\section*{Bleustein--Gulyaev wave on poled barium titanate: a problem with margin comments}

\paragraph{Problem.}
A poled, pore-free BaTiO$_3$ ceramic fills the half-space $y>0$. It is a homogeneous, lossless insulator whose tensors have the form of class $C_{6v}$, with the poling direction as $c$ axis. This axis is $z$, which lies in the surface. A wave with displacement along $z$ runs along $x$ with wavelength $\lambda=50\ \mu\mathrm{m}$. The surface is either (a) covered by a perfectly conducting film without mass or stiffness, or (b) bare and uncharged, with vacuum above it.

Find the speed, the frequency and the depth at which the displacement has fallen by a factor $\mathrm{e}$. Then decide whether a plate of thickness $h=1$ mm is thick enough, if the half-space solution is required to fall to 1\% of its surface displacement within the plate.

\emph{Data.} The lattice constants are $a=3.994\ \text{\AA}$ and $c=4.034\ \text{\AA}$ (300 K, compiled values listed by Wikipedia), with one formula unit per tetragonal cell. The atomic masses are 137.327 amu (Ba), 47.867 amu (Ti) and 15.999 amu (O). The remaining constants are assumed model parameters: stiffness at constant electric field $c_{44}=45$ GPa, piezoelectric constant $e_{15}=11\ \mathrm{C/m^2}$, and permittivity at constant strain $\varepsilon_{11}=1100\,\varepsilon_0$. The speeds, frequencies and depths below are therefore those of the model.

\subsection*{Solution}

\paragraph{Comment 1: what is left of the tensors.}
Let $u(x,y,t)$ be the displacement along $z$ and $\phi(x,y,t)$ the quasi-static potential, with $\mathbf E=-\nabla\phi$. Nothing depends on $z$, so the strains present are the two shears $\partial_x u$ and $\partial_y u$ (engineering convention), and $E_z=0$. Class $C_{6v}$ then gives
\begin{equation}
T_{yz}=c_{44}\,\partial_y u+e_{15}\,\partial_y\phi,\qquad
D_y=e_{15}\,\partial_y u-\varepsilon_{11}\,\partial_y\phi ,
\end{equation}
and the same pair with $x$ in place of $y$. Newton's law and Gauss's law without free charge become
\begin{equation}
\rho\,\partial_t^2u=c_{44}\nabla^2u+e_{15}\nabla^2\phi,\qquad
e_{15}\nabla^2u=\varepsilon_{11}\nabla^2\phi .
\end{equation}

\paragraph{Comment 2: why the potential is split.}
Gauss's law says that $\psi=\phi-(e_{15}/\varepsilon_{11})u$ is harmonic. Written with $\psi$, the equations separate:
\begin{equation}
\rho\,\partial_t^2u=\bar c\,\nabla^2u,\qquad \nabla^2\psi=0,\qquad
\bar c=c_{44}+\frac{e_{15}^2}{\varepsilon_{11}} ,
\end{equation}
\begin{equation}
T_{yz}=\bar c\,\partial_y u+e_{15}\,\partial_y\psi,\qquad D_y=-\varepsilon_{11}\,\partial_y\psi .
\end{equation}
With $\psi=0$, a plane bulk shear wave travels at $v_b=\sqrt{\bar c/\rho}$. The surface conditions are what couples $u$ and $\psi$ again.

\paragraph{Comment 3: why there are two decay constants.}
Let $q=2\pi/\lambda$. With the common factor $\mathrm{e}^{\mathrm{i}(qx-\omega t)}$ left out, the solutions that vanish at great depth are
\begin{equation}
u=A\,\mathrm{e}^{-gqy},\qquad \psi=B\,\mathrm{e}^{-qy},\qquad g>0 .
\end{equation}
Laplace's equation fixes the decay constant of $\psi$ at $q$. The wave equation leaves $g$ open and ties it to the speed $v=\omega/q$:
\begin{equation}
v=v_b\sqrt{1-g^2}.
\end{equation}

\paragraph{Comment 4: the condition shared by both surfaces.}
Neither vacuum nor the film exerts a traction, so $T_{yz}=0$ at $y=0$:
\begin{equation}
\bar c\,g\,A+e_{15}B=0 .
\end{equation}
If $A$ were zero, $B$ would vanish too, since $e_{15}\neq0$. Division by $A$ is therefore safe, and $g=-e_{15}B/(\bar cA)$. One electrical condition must still supply $B/A$.

\paragraph{Comment 5: metallised surface, no earth lead needed.}
The film is an equipotential, so its potential has no part that varies as $\mathrm{e}^{\mathrm{i}qx}$. Hence $\phi=0$ for the wave at $y=0$, whether or not the film is earthed. This gives $B=-(e_{15}/\varepsilon_{11})A$ and
\begin{equation}
g_{\mathrm m}=k^2,\qquad k^2=\frac{e_{15}^2}{\varepsilon_{11}\bar c}.
\end{equation}
The stiffness in $k^2$ is $\bar c$, not $c_{44}$. $D_y$ may jump here, because the film carries charge.

\paragraph{Comment 6: bare surface, the vacuum takes part.}
For $y<0$ the decaying potential is $\phi=C\,\mathrm{e}^{qy}$. Continuity of $\phi$ and of $D_y$ requires
\begin{equation}
C=B+\frac{e_{15}}{\varepsilon_{11}}A,\qquad \varepsilon_{11}B=-\varepsilon_0C .
\end{equation}
Elimination of $C$ gives
\begin{equation}
\frac BA=-\frac{e_{15}}{\varepsilon_{11}}\,\frac{\varepsilon_0}{\varepsilon_0+\varepsilon_{11}},\qquad
g_{\mathrm f}=\frac{k^2}{1+\varepsilon_{11}/\varepsilon_0}.
\end{equation}
If $\varepsilon_0$ in this last formula is replaced by the permittivity of another outer medium and that permittivity grows without bound, $g_{\mathrm f}$ tends to $g_{\mathrm m}$.

\paragraph{Comment 7: existence and sign.}
For $c_{44}>0$, $\varepsilon_{11}>0$ and $e_{15}\neq0$, the definition of $\bar c$ gives $0<k^2<1$. Both values of $g$ then lie between 0 and 1, so both waves decay with depth and have real speeds below $v_b$. Reversing the poling changes the sign of $e_{15}$ and leaves $g$ unchanged. For $e_{15}=0$ the traction condition gives $g=0$, and no bound wave of this polarisation remains.

\paragraph{Comment 8: numbers for the bulk.}
The mass of one formula unit divided by the cell volume is the density:
\begin{equation}
\rho=\frac{233.19\ \mathrm{amu}}{(3.994\ \text{\AA})^2(4.034\ \text{\AA})}
=6017\ \mathrm{kg/m^3}.
\end{equation}
The piezoelectric stiffening is $e_{15}^2/\varepsilon_{11}=12.4$ GPa, since $\mathrm{(C/m^2)^2/(F/m)=Pa}$. Thus
\begin{equation}
\bar c=45\ \mathrm{GPa}+12.4\ \mathrm{GPa}=57.4\ \mathrm{GPa},\qquad
k^2=\frac{12.4\ \mathrm{GPa}}{57.4\ \mathrm{GPa}}=0.216,
\end{equation}
\begin{equation}
v_b=\sqrt{\frac{57.4\ \mathrm{GPa}}{6017\ \mathrm{kg/m^3}}}=3089\ \mathrm{m/s}.
\end{equation}

\paragraph{Comment 9: numbers for the two surfaces.}
The frequency is $f=v/\lambda$, and the depth asked for is $d=1/(gq)=\lambda/(2\pi g)$.

\begin{center}
\begin{tabular}{lcc}
 & (a) metallised & (b) bare \\ \hline
$g$ & 21.6\% & 0.0197\% \\
$v$ & 3016 m/s & 3089 m/s \\
$f$ & 60.32 MHz & 61.78 MHz \\
$d$ & 0.0368 mm & 40.5 mm
\end{tabular}
\end{center}

At fixed wavelength, the film lowers the frequency by 1.46 MHz.

\paragraph{Comment 10: a difference that rounding hides.}
To the digits shown, the bare surface has the bulk speed. Subtracting rounded speeds would lose the difference, so rewrite it first:
\begin{equation}
f_b-f_{\mathrm f}=\frac{v_b}{\lambda}\left(1-\sqrt{1-g_{\mathrm f}^2}\right)
=\frac{v_b}{\lambda}\,\frac{g_{\mathrm f}^2}{1+\sqrt{1-g_{\mathrm f}^2}}=1.19\ \mathrm{Hz},
\end{equation}
where $f_b=v_b/\lambda$.

\paragraph{Comment 11: how thick is a half-space?}
With $\eta=1\%$, the condition $\mathrm{e}^{-gqh_{\min}}=\eta$ gives
\begin{equation}
h_{\min}=d\,\ln\frac1\eta=
\begin{cases}
0.169\ \mathrm{mm} & \text{(a)}\\
186\ \mathrm{mm} & \text{(b)}
\end{cases}
\end{equation}
The harmonic part $\psi$ falls faster than $u$, because $g<1$, and sets no stricter limit. The plate of 1 mm is thick enough for the metallised surface and too thin for the bare one. In case (b) the half-space displacement at that depth is still 97.6\% of its surface value.

How much of the surface displacement is left at a depth equal to the plate thickness? The displacement amplitude of the half-space solution is plotted against depth, on a logarithmic depth scale, for both surfaces at the wavelength $\lambda=50\ \mu\mathrm{m}$, with $h=1$ mm marked. The metallised curve has dropped practically to zero well before the mark, whereas the bare one has hardly begun to fall there.

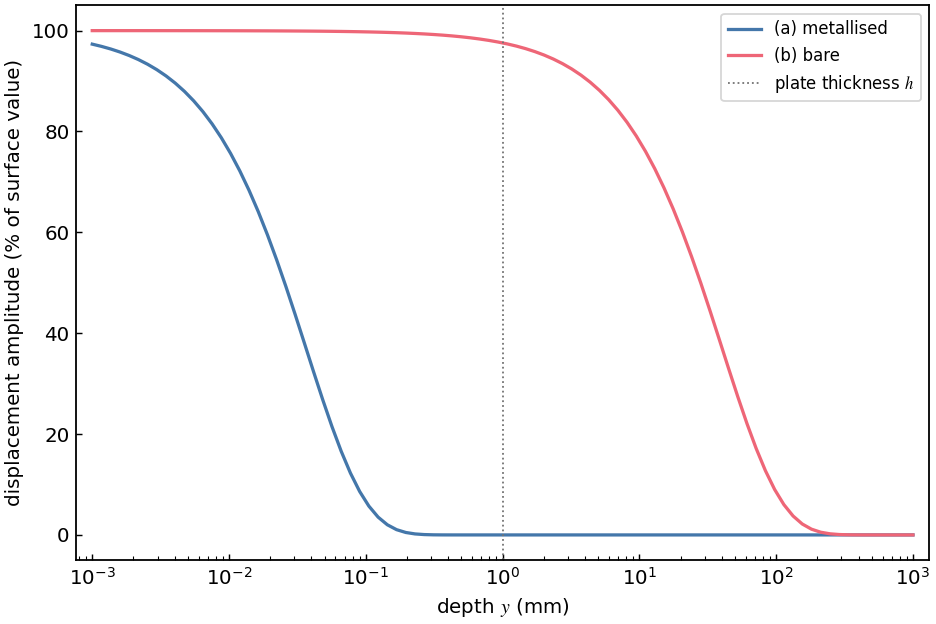

